\section*{Problem}

Take the H\"uckel model with orthonormal sites $|j\rangle$, site energy $\alpha$ and neighbour coupling $\beta=-t$, with an assumed $t=2.5$~eV. Real orbitals $\phi_i$, each serving both spins, define $S_{ij}=\langle\phi_i|\phi_j\rangle$ and $H_{ij}=\langle\phi_i|\hat H|\phi_j\rangle$. Replacing $S^{-1}$ by $2I-S$ gives
\begin{equation}
E=2\,\mathrm{Tr}[(2I-S)(H-\eta S)]+\eta N,\qquad
N_{\rm el}=2\,\mathrm{Tr}[(2I-S)S],
\label{eq:E}
\end{equation}
where $N$ is the prescribed electron number and $N_{\rm el}$ the number the orbitals carry. The chemical potential is $\eta=\alpha+\lambda t$, with $\lambda=0.4$.

Minimise $E$ for ethylene ($N=2$, one orbital on both sites) and butadiene ($N=4$, $\phi_1$ on all four sites, $\phi_2$ confined to sites 2 and 3). Decide whether the minimum gives the ground state, and find the delocalisation energy $D=2E_{\rm eth}-E_{\rm but}$.

\emph{Notation.} Put $g=(\sqrt5-1)/2$, $\tau=1+g=1/g$, $c=(1+\tau^2)^{-1/2}$, $d=\tau c$, $a_\pm=(|1\rangle\pm|4\rangle)/\sqrt2$ and $b_\pm=(|2\rangle\pm|3\rangle)/\sqrt2$. Butadiene has the eigenstates
\begin{equation}
\begin{aligned}
\psi_1&=ca_++db_+, & e_1&=\alpha-\tau t, &\quad \psi_2&=da_-+cb_-, & e_2&=\alpha-gt,\\
\psi_3&=da_+-cb_+, & e_3&=\alpha+gt, & \psi_4&=ca_--db_-, & e_4&=\alpha+\tau t.
\end{aligned}
\end{equation}
Throughout, $|\lambda|<g$, so $\eta$ lies in the gap of both molecules.

\section*{Wrong attempt}

\textbf{Step 1.} For orbitals $\sqrt s\,\psi$ on distinct eigenstates, each level $e$ contributes $2s(2-s)(e-\eta)$ to $E$. The local minimum is at $s=1$ for $e<\eta$ and at $s=0$ for $e>\eta$. Ethylene therefore has $E_{\rm eth}=2\alpha-2t$.

\textbf{Step 2.} For butadiene try point I: $\phi_1=\psi_1$, $\phi_2=0$. With $\phi_1=(1+r)\psi_1+\delta$, $\delta\perp\psi_1$, and $\phi_2=\chi$, the first-order change vanishes and the second-order change is
\begin{equation}
\Delta E=8(\eta-e_1)r^2+2\langle\delta|\hat H-e_1|\delta\rangle
+4\sum_{k\ge2}(e_k-\eta)\langle\psi_k|\chi\rangle^2 .
\label{eq:I}
\end{equation}
For the allowed $\chi=yb_++zb_-$, the last term equals $4t[(g-\lambda)c^2y^2+(1-\lambda)z^2]$. The form is positive definite, so I is a strict local minimum.

\textbf{Step 3.} ``$E$ is invariant under unitary mixing of the orbitals, so they may be taken as eigenstates, and by Step 1 any local minimum is the ground state.''

\textbf{Step 4.} The wrong answer follows:
\begin{equation}
E_{\rm but}=E_{\rm I}=4\alpha-2(\tau-\lambda)t,\qquad D=-1.56\,t .
\end{equation}

\section*{Symptom}

At I, $S=\mathrm{diag}(1,0)$, so $N_{\rm el}=2$ although two levels lie below $\eta$. Equation~\eqref{eq:E} then gives $\partial E/\partial\eta=N-N_{\rm el}=2$: the supposed ground-state energy changes as $\eta$ moves within the gap.

\section*{Faulty line}

Step 3 is false. Mixing $\psi_1$ into $\phi_2$ puts amplitude on sites 1 and 4, which confinement forbids, so the invariance is lost. Without confinement, $\chi\propto\psi_2$ makes \eqref{eq:I} negative and I is a saddle. Confinement removes the descending directions and turns this saddle into a spurious minimum.

\section*{Mended derivation}

\textbf{Compare minima.} The same regions admit point II: $\phi_1=\psi_2$, $\phi_2=b_+$. Parity gives $S=I$ and $H_{12}=0$, so $N_{\rm el}=4$ and
\begin{equation}
E_{\rm II}=2e_2+2(\alpha-t)=4\alpha-2\tau t .
\end{equation}
The general allowed variation is $\phi_1=(1+r)\psi_2+w\psi_4+xa_++yb_+$, $\phi_2=(1+u)b_++zb_-$. The first-order change vanishes, and completing squares in the second order gives
\begin{equation}
\begin{aligned}
\frac{\Delta E}{2t}={}&4(g+\lambda)r^2+4(1+\lambda)u^2+\sqrt5\,w^2\\
&+g(x+dz)^2+(\tau+2\lambda)(y+cz)^2+2d^2z^2 .
\end{aligned}
\end{equation}
Thus II is also a strict local minimum, and $E_{\rm I}-E_{\rm II}=2\lambda t$. For the given $\lambda$, II is lower. For $\lambda<0$ the order reverses, so a correct electron count does not identify the lower minimum either.

\textbf{Bound the energy.} With $\rho=\sum_i|\phi_i\rangle\langle\phi_i|$, equation~\eqref{eq:E} reads
\begin{equation}
E=\eta N+2\sum_k f_k(e_k-\eta),\qquad f_k=\langle\psi_k|2\rho-\rho^2|\psi_k\rangle .
\end{equation}
The nonzero eigenvalues of $\rho$ are those of $S$. If none exceeds 2, then $0\le f_k\le1$ and
\begin{equation}
E\ge E_0=2(e_1+e_2)=4\alpha-2\sqrt5\,t .
\label{eq:bound}
\end{equation}
Equality requires $\rho\psi_1=\psi_1$ and $\rho\psi_2=\psi_2$. The two given orbitals cannot achieve this, because no nonzero combination of $\psi_1$ and $\psi_2$ vanishes on both end sites.

\textbf{Add a surplus orbital.} Let $\phi_3$ be confined to sites 1, 2 and 3. The unit vector $\chi_0=d\psi_1+c\psi_2$ vanishes on site 4. By the last term of \eqref{eq:I}, $\phi_3=\sigma\chi_0$ changes $E$ at I by $-4c^2(g+\lambda)t\sigma^2$ to second order, so I becomes a saddle again. The allowed set
\begin{equation}
\phi_1=c\psi_1-d\psi_2,\qquad \phi_2=0,\qquad \phi_3=\chi_0
\end{equation}
has $S=\mathrm{diag}(1,0,1)$, $N_{\rm el}=4$ and $E=E_0$. By \eqref{eq:bound} it is a local minimum and gives the ground state, with two orthonormal orbitals and one empty orbital although no normalisation was imposed. Hence
\begin{equation}
D=(2\sqrt5-4)t=0.472\,t .
\end{equation}

\section*{Size of the error}

\begin{center}
\begin{tabular}{lcccc}
Minimum & $N_{\rm el}$ & $(E-4\alpha)/t$ & $D/t$ & $D$ (eV)\\
\hline
I (wrong answer) & 2 & $-2.44$ & $-1.56$ & $-3.91$\\
II (same regions) & 4 & $-3.24$ & $-0.764$ & $-1.91$\\
With surplus orbital & 4 & $-4.47$ & $0.472$ & $1.18$
\end{tabular}
\end{center}

Ethylene has no confined orbital and no error. For model butadiene the attempt lies too high by
\begin{equation}
E_{\rm I}-E_0=2(\lambda+g)t=5.09\ \mathrm{eV},
\end{equation}
which reverses the sign of $D$. Of this, $2\lambda t=2$~eV is recovered by moving from I to II within the same regions, and the remaining $2gt=3.09$~eV is recovered with the surplus orbital.

The chemical potential is varied across the gap, $|\lambda|<g$, in the plot of $D$ for the three minima at fixed $t=2.5$ eV; a higher curve means a lower butadiene energy. Point I, which carries too few electrons, gives a line of slope $-2t$ that crosses II at $\lambda=0$ and reaches the ground-state value only at the gap edge $\lambda\to-g$. Point II and the surplus-orbital solution are both independent of $\eta$, but II stays at $-1.91$ eV, below the correct $D=1.18$ eV by $2gt$ throughout.

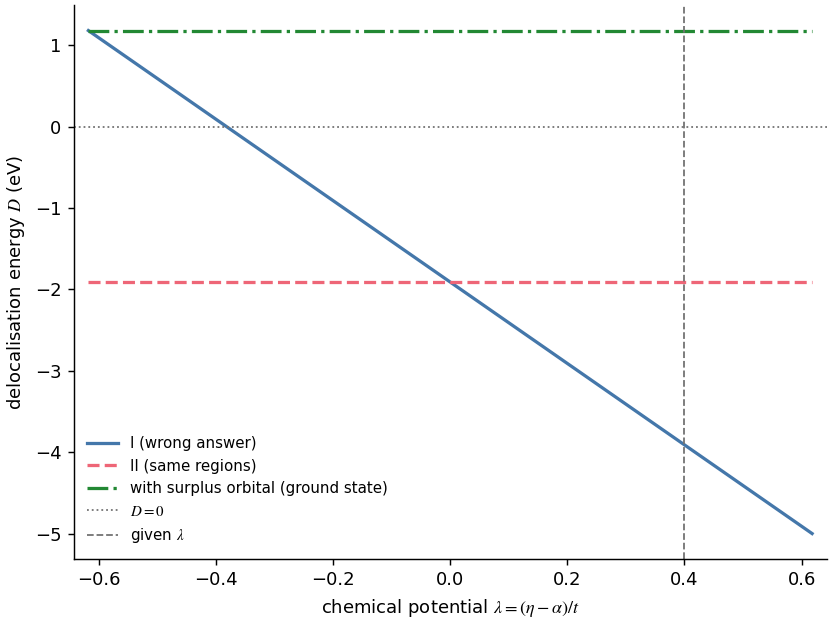

